\section*{Two-trap leakage paths: response of the tail-cell fraction}

\subsection*{Question}

A NOR array has an oxide of thickness $t=10$\,nm between channel and floating gate. After $N_0=10000$ program/erase cycles the mean number of two-trap leakage paths per cell is 1 part per million. One condition is then changed and the rest is kept. Does the fraction of tail cells rise or fall, and by what factor?

\begin{itemize}
\item[(a)] The cycle count is multiplied by $k=10$.
\item[(b)] The cell width is halved at fixed cell length.
\item[(c)] The oxide is made thicker by $\Delta t=0.5$\,nm, or thinner by the same amount.
\item[(d)] The trap density differs between cells: half of the cells have $n(1+s)$, the other half $n(1-s)$, with $s=0.5$. The array mean stays at $n$.
\end{itemize}

\subsection*{Model and conventions}

\begin{itemize}
\item Traps form a Poisson process of uniform volume density $n$ within a cell. The cell is a rectangle of length $L$ and width $W$, area $A=LW$. Assumed: $L=100$\,nm, $W=100$\,nm.
\item A path needs one trap in each of two disjoint depth slices, of widths $w_1$ and $w_2$, with lateral spacing below $r$. Assumed: $r=2$\,nm.
\item Each of the three depth steps of a path (electrode to trap, trap to trap, trap to electrode) is at most $d$. Assumed: $d=4$\,nm. Lateral spacing and depth step are limited separately.
\item Cycling creates the traps: $n=n_0(N/N_0)^a$. Assumed: $a=0.3$.
\item A tail cell is a cell with at least one path. Its probability is $f$; the mean path number is $\mu$.
\end{itemize}

All numbers below belong to this model.

\subsection*{Step 1: mean path number}

Disjoint slices hold independent Poisson populations, with areal densities $nw_1$ and $nw_2$. The mean number of pairs is therefore
\begin{equation}
\mu=n^2w_1w_2\,G,\qquad
G=\int_A d^2x\int_A d^2y\;\Theta(r-|\mathbf x-\mathbf y|),
\label{mu}
\end{equation}
where $\Theta$ is the unit step. Put $\mathbf u=\mathbf y-\mathbf x$. For fixed $\mathbf u$, the allowed positions $\mathbf x$ fill the overlap of the cell with its shifted copy. For $r\le L$ and $r\le W$,
\begin{equation}
G=\int_{|\mathbf u|<r}(L-|u_x|)(W-|u_y|)\,d^2u
=\pi r^2LW-\tfrac43r^3(L+W)+\tfrac12r^4 .
\label{G}
\end{equation}
The middle term is the edge loss: a trap near the edge has part of its partner disc outside the cell. When $r/L$ and $r/W$ tend to zero, $G/(\pi r^2A)\to1$ and
\begin{equation}
\mu\to n^2A\,w_1w_2\,\pi r^2 .
\end{equation}

\subsection*{Step 2: from paths to tail cells}

Let $M$ be the path number of a cell, so that $\mu=\langle M\rangle$. For every integer $M\ge0$, the indicator of $M\ge1$ lies between $M-\frac12M(M-1)$ and $M$. Averaging gives
\begin{equation}
\mu-\tfrac12\langle M(M-1)\rangle\le f\le\mu .
\end{equation}
Ordered pairs of distinct paths come in three kinds.
\begin{itemize}
\item No common trap: contribution $\mu^2$.
\item Common trap in slice 1: at most $\mu\,nw_2\pi r^2$, since the partner area is at most $\pi r^2$.
\item Common trap in slice 2: at most $\mu\,nw_1\pi r^2$.
\end{itemize}
Hence
\begin{equation}
\mu(1-b)\le f\le\mu,\qquad
b=\tfrac12\left[\mu+\pi r^2n(w_1+w_2)\right].
\label{b}
\end{equation}
When $b\ll1$, $f$ follows $\mu$. At fixed geometry this gives $f\propto n^2\propto N^{2a}$.

Check of the three kinds: let $r$ exceed the cell diagonal. Then every pair counts and $M=M_1M_2$, with independent Poisson numbers of means $m_1,m_2$. Using $\langle M_i^2\rangle=m_i^2+m_i$,
\begin{equation}
\langle M(M-1)\rangle=(m_1^2+m_1)(m_2^2+m_2)-m_1m_2
=\mu^2+\mu(m_1+m_2),
\end{equation}
which has the three terms above with partner area $A$.

\subsection*{Step 3: slice widths from the oxide thickness}

Measure depth from one electrode. Let the slices be $[z_a,z_b]$ and $[z_c,z_e]$. All pairs of traps in them meet the step limit if
\begin{equation}
z_b\le d,\qquad t-z_c\le d,\qquad z_e-z_a\le d .
\end{equation}
Then
\begin{equation}
w_1+w_2=(z_e-z_a)+z_b-z_c\le 3d-t .
\end{equation}
At a fixed sum the product $w_1w_2$ is largest for equal widths:
\begin{equation}
w_1=w_2=w=\frac{3d-t}{2},\qquad \frac t3<d\le\frac t2 .
\label{w}
\end{equation}
The slices $[d-w,\,d]$ and $[t-d,\,t-d+w]$ reach this value. The lower limit on $d$ keeps $w$ positive; the upper one keeps the slices disjoint. The model uses these slices, and here $w=1$\,nm.

If all depth pairs that meet the three limits were counted, $w^2$ would be replaced by
\begin{equation}
\int_{t-2d}^{d}(z+2d-t)\,dz=\frac{(3d-t)^2}{2}=2w^2 .
\end{equation}
The prefactor doubles, while the relative response to thickness at fixed $n$ is the same.

\subsection*{Reference state}

Setting $\mu_0$ to 1 part per million in \eqref{mu} fixes the density,
\begin{equation}
n_0=\frac1w\sqrt{\frac{\mu_0}{G}} ,
\end{equation}
which corresponds to a mean of 0.285 traps in the full oxide volume of a cell. The bound is $b=36$ parts per million, so $f_0$ equals $\mu_0$ within that relative margin.

\subsection*{Prediction by reasoning}

\textbf{(a) More cycles: rise.} Both slices must be occupied, and each population grows by $k^a$. The pair number grows by the product, $k^{2a}$. A count of single traps would grow by $k^a$.

\textbf{(b) Narrower cell: fall, to slightly below one half.} Half the area holds half the first traps, and a first trap far from the edges keeps its full partner disc. This gives one half. In addition, cutting a cell in two separates the pairs that straddle the cut, so each half has less than half of the paths.

\textbf{(c) Thicker oxide: fall, much steeper than the thickness change.} At fixed $n$ the thicker oxide contains more traps, which suggests a rise. The suggestion fails because the three steps must now span a larger distance with the same limit $d$, so both slices shrink. From \eqref{w},
\begin{equation}
\frac{d\ln\mu}{d\ln t}=-\frac{2t}{3d-t}=-10.0.
\end{equation}
A thickness increase of 5.0\,\% thus gives a linear estimate of a 50\,\% drop. The dependence is a square and hence convex: the true drop is smaller than this estimate, and thinning by the same amount raises $\mu$ by more than the estimate.

\textbf{(d) Uneven density: rise.} The path number is quadratic in $n$. The dense half gains more than the sparse half loses, although the mean trap number of the array is unchanged.

\subsection*{Calculation}

\textbf{(a)} With unchanged geometry,
\begin{equation}
\frac{\mu'}{\mu_0}=k^{2a}=3.98.
\end{equation}
The single-trap factor is $k^a=2.00$. The mean path number is now 3.98 parts per million.

\textbf{(b)} From \eqref{G},
\begin{equation}
\frac{\mu'}{\mu_0}=\frac{G(L,W/2)}{G(L,W)}=0.4957.
\end{equation}
The pairs lost at the cut number
\begin{equation}
n^2w^2\left[G(L,W)-2G(L,W/2)\right]
=n^2w^2\left(\tfrac43r^3L-\tfrac12r^4\right),
\end{equation}
which is 0.86\,\% of the original paths. If the same total cell area is divided into twice as many cells, the expected number of paths in the array falls by this percentage, while the mean per cell falls to the factor above.

\textbf{(c)} With $\varepsilon=\Delta t/(3d-t)=0.25$,
\begin{equation}
\frac{\mu'}{\mu_0}=(1\mp\varepsilon)^2=
\begin{cases}
0.562 & \text{thicker},\\
1.56 & \text{thinner}.
\end{cases}
\end{equation}
The term $\varepsilon^2$ is the difference from the linear estimate in both cases. The thicker oxide returns to the original $\mu_0$ when $n$ has grown by $1/(1-\varepsilon)$, that is, at
\begin{equation}
\frac{N}{N_0}=(1-\varepsilon)^{-1/a}=2.61.
\end{equation}

Step 3 gives the square law plotted here, the ratio $\mu'/\mu_0$ against the change in oxide thickness from $t=10$\,nm, together with its linear estimate; the trap density $n$, the step limit $d=4$\,nm, $r$ and the cell area are held fixed. The square law lies above the straight line on both sides of the reference thickness, so at the two marked changes of 0.5\,nm thinning raises $\mu$ by more than thickening lowers it.

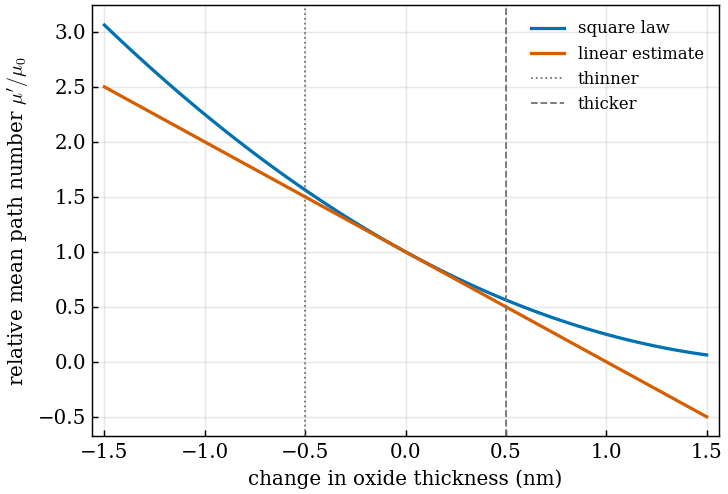

\textbf{(d)} Averaging over the two halves,
\begin{equation}
\frac{\mu'}{\mu_0}=\tfrac12\left[(1+s)^2+(1-s)^2\right]=1+s^2=1.25.
\end{equation}
For any distribution of cell densities with mean $n$ and standard deviation $vn$, the same average is $\langle n_{\rm cell}^2\rangle/n^2=1+v^2$.

\textbf{Paths versus tail cells.} Among the reference and changed states, the largest bound $b$ is that of (a), 73 parts per million; for (d) the dense half sets the bound. By \eqref{b}, each ratio $f'/f_0$ therefore equals the ratio $\mu'/\mu_0$ within a relative margin of $b/(1-b)$ at this value of $b$.

\subsection*{Summary}

\begin{center}
\begin{tabular}{llll}
\hline
Change & Sign & Law for $f'/f_0$ & Factor\\
\hline
(a) cycles times 10 & rise & $k^{2a}$ & 3.98\\
(b) width halved & fall & $G(L,W/2)/G(L,W)$ & 0.496\\
(c) oxide thicker by 0.5\,nm & fall & $(1-\varepsilon)^2$ & 0.562\\
(c) oxide thinner by 0.5\,nm & rise & $(1+\varepsilon)^2$ & 1.56\\
(d) density spread & rise & $1+s^2$ & 1.25\\
\hline
\end{tabular}
\end{center}

\textbf{Two changes together.} Density and slice width enter $\mu$ as the product $(nw)^2$. The cycle increase of (a) is cancelled by a thicker oxide if $w$ falls by the factor $k^{-a}$:
\begin{equation}
\Delta t_{\rm c}=(3d-t)\left(1-k^{-a}\right)=0.998\ \text{nm}.
\end{equation}
With this added thickness, the array has the original mean path number after $kN_0$ cycles, at the same $d$, $r$, cell length and width, and trap-generation law.